# Why the solid curves never meet the dotted line

You took the dotted line in panel (a) as the exact high-density limit, and concluded that both fits fail because neither solid curve merges with it on the left. The dotted line is only the part of the limit that diverges. A constant is still missing, and the figure lets you measure it.

Both solid curves come from the Vosko–Wilk–Nusair (VWN) formula for the correlation energy per electron, $\varepsilon$, of an unpolarized uniform electron gas. One parameter set was fitted to Monte Carlo energies, the other to energies in the random-phase approximation (RPA). Small $r_s$, the radius of a sphere holding one electron on average, means high density.

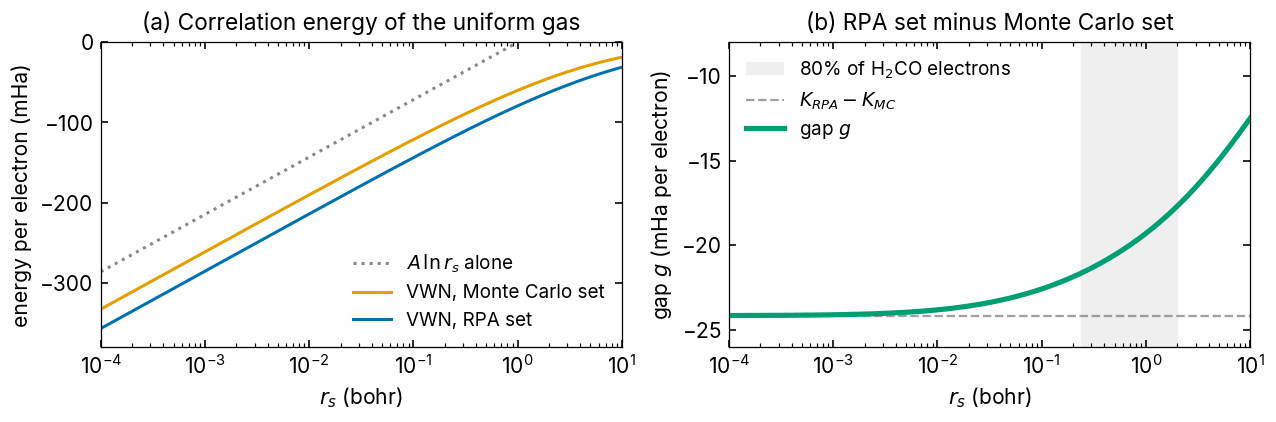

**What the limit says**

The formula contains the term

$$A\ln\frac{r_s}{r_s+b\sqrt{r_s}+c},$$

where $b$ and $c$ differ between the sets but $A = 31.09$ mHa is shared. As $r_s\to 0$, this becomes $A\ln r_s - A\ln c$, and all other terms stay finite. So

$$\varepsilon \to A\ln r_s + K,$$

with a different constant $K$ for each set.

On a logarithmic axis, $A$ is a slope and $K$ is a height. The slope should be $A\ln 10 \approx 72$ mHa per decade; check it on all three lines between $10^{-4}$ and $10^{-2}$ bohr. Being parallel there is the agreement you were looking for.

Now read the heights at the left edge. The dotted line is near −285 mHa and the orange curve near −330 mHa, so $K_{MC}\approx -45$ mHa. Do the same for the blue curve and subtract: you should land close to the dashed line in panel (b). The logarithm has dropped out of the difference, which is why the green curve levels off while both energies in (a) keep falling.

**The dotted line's height is a choice of unit**

It crosses zero at 1 bohr only because $r_s$ is measured in bohr. Put $r_s$ in ångström inside the logarithm and the dotted line moves down by $31.09 \times \ln(1/0.529) \approx 20$ mHa, while the solid curves stay put. Each $K$ changes to compensate, but $K_{RPA}-K_{MC}$ does not. The distance between the solid curves is therefore physical in a way that their distance from the dotted line is not.

**What the plateau is made of**

The RPA leaves out, among other things, the second-order exchange energy. For the uniform gas this is known in closed form:

$$\frac{\ln 2}{6}-\frac{3\,\zeta(3)}{4\pi^2} = 0.0242\ \text{hartree per electron}.$$

Convert that to mHa and compare it with the depth of the plateau. The term is positive, so omitting it puts the RPA energy too low, as the order of the blue and orange curves shows.

Scaling explains why this piece gives a flat line. A second-order energy has two powers of the Coulomb interaction, each proportional to $1/r_s$, divided by a kinetic energy proportional to $1/r_s^2$. The powers of $r_s$ cancel. The direct second-order term has the same scaling, but its integral diverges at small momentum transfer. Screening cures that divergence and leaves the logarithm, which the RPA does include. Hence the same slope and a different height.

**Where this stops being the whole story**

Look at the grey band, which covers the middle 80% of the electrons in formaldehyde, sorted by their local $r_s$. The green curve is already climbing there. At the band's right edge it has lost roughly a quarter of its plateau depth, so the terms beyond second order that the RPA also omits must, taken together, offset about that much of the missing exchange. For a molecule, then, use the green curve at the local density; the dashed line would overstate the difference between the two sets.